\section*{Shockley criterion for a dangling hybrid}

\textbf{Problem.} The dangling bond of an ideal Ge(111) surface is modelled by a semi-infinite chain of atoms $n=1,2,\dots$, counted inward. Atom $n$ carries two orthonormal hybrids of equal energy $\varepsilon$: $|A_n\rangle$ points outward, $|B_n\rangle$ inward. The couplings are real and nonzero:
\begin{equation}
\langle A_n|H|B_n\rangle=V_1,\qquad \langle B_n|H|A_{n+1}\rangle=V_2 .
\end{equation}
All other couplings are zero. The surface cuts a $V_2$ bond, so $|A_1\rangle$ dangles. Assumed model values: $V_1=-1.5\ \mathrm{eV}$, $V_2=-2.5\ \mathrm{eV}$. The results are those of the model chain.

\begin{enumerate}
\item[(a)] Find the band edges of the infinite chain relative to $\varepsilon$.
\item[(b)] When does a bound state exist at $E=\varepsilon$? Does it exist here?
\item[(c)] Find its weight on $|A_1\rangle$ and the smallest number of atoms that holds at least $99\,\%$ of it.
\item[(d)] Repeat (b) with the values of $V_1$ and $V_2$ exchanged.
\end{enumerate}

\textbf{Solution.} Write $|\psi\rangle=\sum_n\left(a_n|A_n\rangle+b_n|B_n\rangle\right)$. Projecting $H|\psi\rangle=E|\psi\rangle$ on the hybrids gives
\begin{align}
(E-\varepsilon)\,a_n&=V_1b_n+V_2b_{n-1},\\
(E-\varepsilon)\,b_n&=V_1a_n+V_2a_{n+1}.
\end{align}
At the surface, the cut bond sets $b_0=0$.

\textbf{(a)} In the infinite chain, $a_n=a\,e^{ikn}$ and $b_n=b\,e^{ikn}$ give
\begin{equation}
(E-\varepsilon)^2=V_1^2+V_2^2+2V_1V_2\cos k .
\end{equation}
The minimum over $k$ is $(|V_2|-|V_1|)^2$. The inner band edges are therefore
\begin{equation}
E-\varepsilon=\pm\bigl||V_2|-|V_1|\bigr|=\pm 1\ \mathrm{eV}.
\end{equation}
The gap is $2\ \mathrm{eV}$ wide, with $\varepsilon$ at its centre.

\textbf{(b)} Set $E=\varepsilon$. The $A_1$ equation reads $V_1b_1=0$, so $b_1=0$. The following $A_n$ equations then give $b_n=0$ for all $n$. The $B_n$ equations leave
\begin{equation}
a_{n+1}=q\,a_n,\qquad q=-\frac{V_1}{V_2}.
\end{equation}
Hence $a_n=a_1q^{\,n-1}$. The norm $|a_1|^2\sum_n q^{2(n-1)}$ is finite if and only if $|q|<1$:
\begin{equation}
\boxed{\text{bound state at }E=\varepsilon\iff |V_2|>|V_1|}
\end{equation}
Here
\begin{equation}
q=-\frac{-1.5\ \mathrm{eV}}{-2.5\ \mathrm{eV}}=-0.600.
\end{equation}
The state exists. Its amplitude is multiplied by $q$ per atom inward, so it alternates in sign and decays.

\textbf{(c)} The geometric series and unit norm give
\begin{equation}
|a_1|^2=1-q^2=0.640.
\end{equation}
The first $N$ atoms hold
\begin{equation}
W_N=(1-q^2)\sum_{n=1}^{N}q^{2(n-1)}=1-q^{2N}.
\end{equation}
With the required fraction $p=99\,\%$, the condition $W_N\ge p$ becomes
\begin{equation}
N\ge\frac{\ln(1-p)}{\ln q^2}=4.51.
\end{equation}
The smallest integer is $N=5$, with $W_N=0.994$. One atom fewer holds $0.983$.

\textbf{(d)} After the exchange,
\begin{equation}
q'=-\frac{-2.5\ \mathrm{eV}}{-1.5\ \mathrm{eV}}=-1.67.
\end{equation}
Now $|q'|>1$: the amplitude grows inward and the solution cannot be normalized. The band edges are unchanged, since (a) is symmetric in $V_1$ and $V_2$, but the gap holds no state at $\varepsilon$. The criterion thus depends on which coupling the surface cuts.

How much of the bound state sits on the dangling hybrid as the ratio $|V_1/V_2|$ changes? The plot shows the weight $|a_1|^2=1-q^2$, set to zero where no bound state exists: it falls from 1 for a vanishing $V_1$ to zero at $|V_1|=|V_2|$, where the state is lost. The original values, at a ratio of 0.600, lie on the falling part; the exchanged ones, at 1.67, lie where the weight is zero.

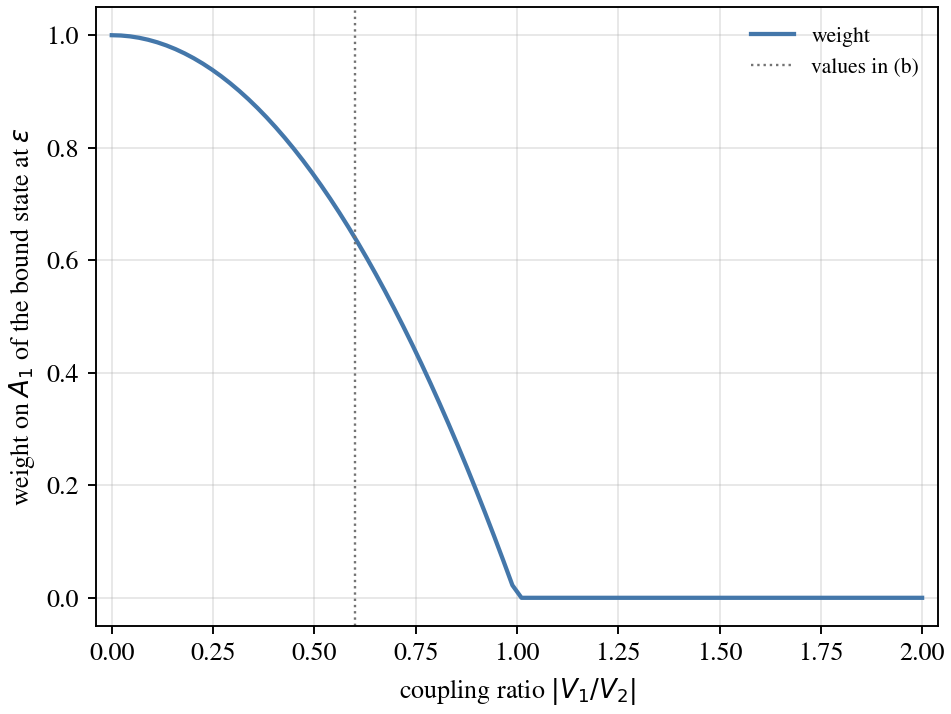

